## Gate delay under a slow input ramp

An inverter with supply voltage $V_{DD}$ receives a linear input that rises from 0 at $t=0$ to $V_{DD}$ at $t=t_T$. Its n-channel transistor discharges a constant capacitance $C$ from $V_{DD}$ towards ground. The delay $t_D$ runs from the instant at which the input passes $V_{DD}/2$, which is $t_T/2$, to the instant $t_{50}$ at which the falling output passes $V_{DD}/2$:

$$t_D=t_{50}-\frac{t_T}{2}.$$

The current of the p-channel transistor, which opposes the discharge, is neglected. So is any capacitive coupling from input to output. The n-channel transistor carries no current below its threshold voltage $V_{TH}$. Above it, the transistor stays in saturation at least until the output has fallen to $V_{DD}/2$, and its drain current follows the alpha-power law. With $v_T=V_{TH}/V_{DD}$, $0<v_T<1$ and $\alpha>0$, the current during the ramp is

$$I=I_{D0}\,u^{\alpha},\qquad u=\frac{x-v_T}{1-v_T},\qquad x=\frac{t}{t_T},\qquad v_T\le x\le 1.$$

Here $I_{D0}$ is the saturation current at a gate voltage of $V_{DD}$. The variable $u$ runs from 0 at the onset of conduction to 1 at the end of the ramp.

**Result.** Define the critical ramp time

$$t_c=\frac{(\alpha+1)\,C V_{DD}}{2I_{D0}(1-v_T)}.$$

For $t_T>t_c$ the output reaches $V_{DD}/2$ while the input is still rising, and

$$t_D=t_T\left\{v_T-\frac12+(1-v_T)\left(\frac{t_c}{t_T}\right)^{1/(\alpha+1)}\right\}.$$

If $v_T<1/2$, the delay is negative for every ramp time above

$$t_0=t_c\left(\frac{1-v_T}{\tfrac12-v_T}\right)^{\alpha+1}.$$

If $v_T\ge 1/2$, it is positive for every $t_T>t_c$.

### First derivation: the output waveform of one ramp

The output voltage $V$ obeys the node equation

$$C\frac{dV}{dt}=-I_{D0}u^{\alpha}.$$

The definition of $u$ gives $dt=(1-v_T)\,t_T\,du$. The output still equals $V_{DD}$ at $u=0$, because no current has flowed before. Integration from there gives

$$V_{DD}-V=\frac{I_{D0}(1-v_T)t_T}{C}\int_0^u w^{\alpha}\,dw
=\frac{I_{D0}(1-v_T)t_T}{(\alpha+1)C}\,u^{\alpha+1}.$$

In terms of $t_c$ this is

$$V_{DD}-V=\frac{V_{DD}}{2}\,\frac{t_T}{t_c}\,u^{\alpha+1}.$$

At the end of the ramp, $u=1$, the drop would be $(V_{DD}/2)(t_T/t_c)$ if the saturation current persisted. This exceeds $V_{DD}/2$ when $t_T>t_c$, so the crossing then lies inside the ramp. Setting the drop equal to $V_{DD}/2$ gives

$$u_{50}=\left(\frac{t_c}{t_T}\right)^{1/(\alpha+1)}.$$

Since $x=v_T+(1-v_T)u$, the crossing time is

$$t_{50}=t_T\left[v_T+(1-v_T)u_{50}\right].$$

Subtracting $t_T/2$ yields the delay law.

The delay is negative when

$$(1-v_T)\,u_{50}<\tfrac12-v_T.$$

The left side is positive, so the inequality cannot hold for $v_T\ge1/2$. For $v_T<1/2$, dividing by $1-v_T$ and raising both sides to the power $\alpha+1$ gives

$$\frac{t_c}{t_T}<\left(\frac{\tfrac12-v_T}{1-v_T}\right)^{\alpha+1},$$

which is $t_T>t_0$. The ratio on the right is below 1, so $t_0>t_c$ and the sign change lies within the range of the law.

### Second derivation: stretching the ramp

This route follows the crossing point through a family of ramps and does not calculate the output waveform. Let $Q_h=CV_{DD}/2$ be the charge that must leave the output node. During a ramp, the current depends on time through $x=t/t_T$ alone; write it $I(x)$.

The charge that the saturation current delivers over a whole ramp is $t_T$ times a positive number independent of $t_T$. It therefore exceeds $Q_h$ for all ramp times above some least value, still to be found. Take a ramp in that range, with its crossing at $x_{50}=t_{50}/t_T$.

Now lengthen the ramp to $(1+\varepsilon)t_T$. Each value of $x$ has the same current as before, but each time interval is longer by the factor $1+\varepsilon$. When the new ramp reaches the old $x_{50}$, at time $(1+\varepsilon)t_{50}$, the delivered charge is $(1+\varepsilon)Q_h$. The excess $\varepsilon Q_h$ flowed at a current that tends to $I(x_{50})$ as $\varepsilon\to0$. The new crossing time is thus, to first order,

$$t_{50}+\delta t_{50}=(1+\varepsilon)t_{50}-\frac{\varepsilon Q_h}{I(x_{50})}.$$

With $\varepsilon=\delta t_T/t_T$ this becomes

$$t_T\frac{dt_{50}}{dt_T}=t_{50}-\frac{Q_h}{I(x_{50})}.$$

Substituting $t_{50}=t_Tx_{50}$ cancels the term $t_{50}$ and leaves

$$t_T^2\,\frac{dx_{50}}{dt_T}=-\frac{Q_h}{I(x_{50})}.$$

The alpha-power law now enters through $I(x_{50})=I_{D0}u_{50}^{\alpha}$ and $dx_{50}=(1-v_T)\,du_{50}$. Because $d(1/t_T)=-dt_T/t_T^2$, the equation takes the form

$$\frac{d\left(u_{50}^{\alpha+1}\right)}{d(1/t_T)}=\frac{(\alpha+1)Q_h}{I_{D0}(1-v_T)}=t_c.$$

The quantity $u_{50}^{\alpha+1}$ is therefore linear in $1/t_T$, with slope $t_c$. Its intercept follows from the limit of long ramps. Choose any fixed $u_1$ between 0 and 1. The charge delivered up to $u_1$ is proportional to $t_T$, so it exceeds $Q_h$ once $t_T$ is large enough, and then $u_{50}<u_1$. Since $u_1$ can be as small as desired, $u_{50}\to0$ as $1/t_T\to0$. The intercept is zero:

$$u_{50}^{\alpha+1}=\frac{t_c}{t_T}.$$

The crossing reaches the end of the ramp, $u_{50}=1$, at $t_T=t_c$. This identifies the least ramp time left open above. The delay law follows from

$$t_D=t_T\left(x_{50}-\tfrac12\right),\qquad x_{50}=v_T+(1-v_T)u_{50}.$$

The sign can be read from the motion of $x_{50}$. As $t_T$ grows from $t_c$, $x_{50}$ falls steadily from 1 towards $v_T$ without reaching it. If $v_T\ge1/2$, it stays above $1/2$ and the delay stays positive. If $v_T<1/2$, it passes $1/2$ once. There $u_{50}=(\tfrac12-v_T)/(1-v_T)$, and the relation for $u_{50}^{\alpha+1}$ gives $t_T=t_0$.

A negative delay does not place the output's response before its cause. The discharge starts at $v_Tt_T$, and $t_{50}$ is later than that. The output merely passes $V_{DD}/2$ before the input does.

### A 3.3 V receiver with a 2 ns edge

Consider a model input receiver with $V_{DD}=$ 3.3 V, driven by a board-level edge whose full swing takes $t_T=$ 2 ns. The assumed transistor parameters are $V_{TH}=$ 0.7 V, $\alpha=$ 1.5 and $I_{D0}=$ 2 mA. The saturation voltage is assumed not to exceed 1.2 V during the ramp; this is below $V_{DD}/2$, which is sufficient for the saturation premise. The threshold ratio is $v_T=$ 0.212. Two assumed loads give:

| $C$ (fF) | $t_c$ (ns) | $t_0$ (ns) | $t_{50}$ (ns) | $t_D$ (ns) |
|---|---|---|---|---|
| 50 | 0.131 | 1.62 | 0.954 | −0.0463 |
| 100 | 0.262 | 3.24 | 1.12 | 0.123 |

Both critical times are shorter than the edge, so the slow-input law applies to both loads. The edge is longer than $t_0$ for the smaller load and shorter than $t_0$ for the larger one. The same edge therefore produces a negative delay in the first case and a positive delay in the second.

The delay $t_D$ is plotted against the ramp time $t_T$ for both loads, with $V_{DD}=$ 3.3 V, $V_{TH}=$ 0.7 V, $\alpha=$ 1.5 and $I_{D0}=$ 2 mA held fixed. Each curve rises to a maximum and then falls through zero at its own $t_0$. The 2 ns edge lies between the two zero crossings.

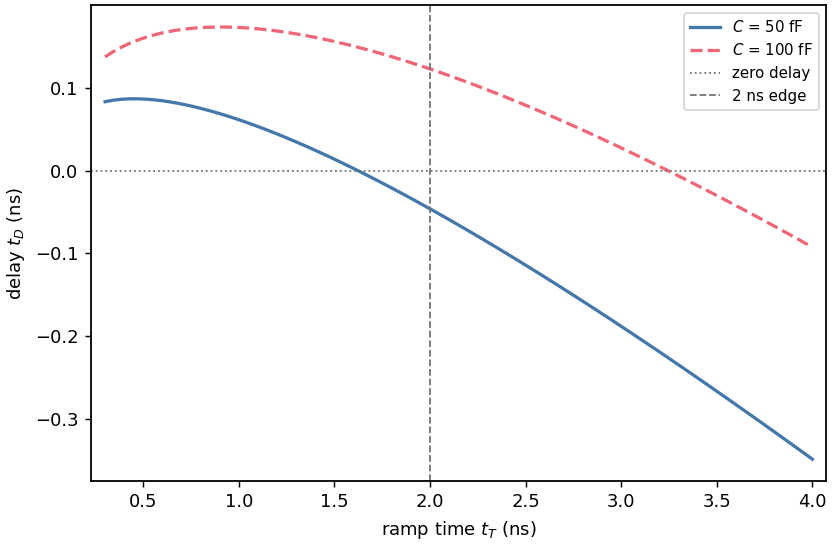

### What each route assumes

**Both routes** assume a linear full-swing input, a constant $C$ initially charged to $V_{DD}$, no input-output coupling and no opposing current. They also assume zero current below threshold, the alpha-power law above it, and saturation until the output reaches $V_{DD}/2$. Saturation enters by making the current independent of the output voltage.

The neglect of the opposing current has a definite direction. A nonnegative pull-up current can only reduce the net charge removed by a given time. With the other premises unchanged, it leaves $t_{50}$ the same or makes it later. The law is then a lower bound on the delay, and a negative value from it does not fix the sign of the delay with the pull-up current included.

**The first route** needs these premises for the single ramp under study. It uses the initial output voltage and an explicit time integral of the current, and it delivers the output waveform down to $V_{DD}/2$ as well as the delay.

**The second route** needs the premises for the whole family of ramps from $t_T$ upwards, with the same $C$, $I_{D0}$, $v_T$ and $\alpha$ throughout. In particular, the current below threshold must vanish for arbitrarily long ramps, since the limit $t_T\to\infty$ fixes the intercept. It also needs a current that is continuous and positive at the crossing, so that the first-order shift is defined. Its stretching relation for $x_{50}$ holds for any such current that depends on $t/t_T$ alone; the alpha-power law is needed only to solve that relation.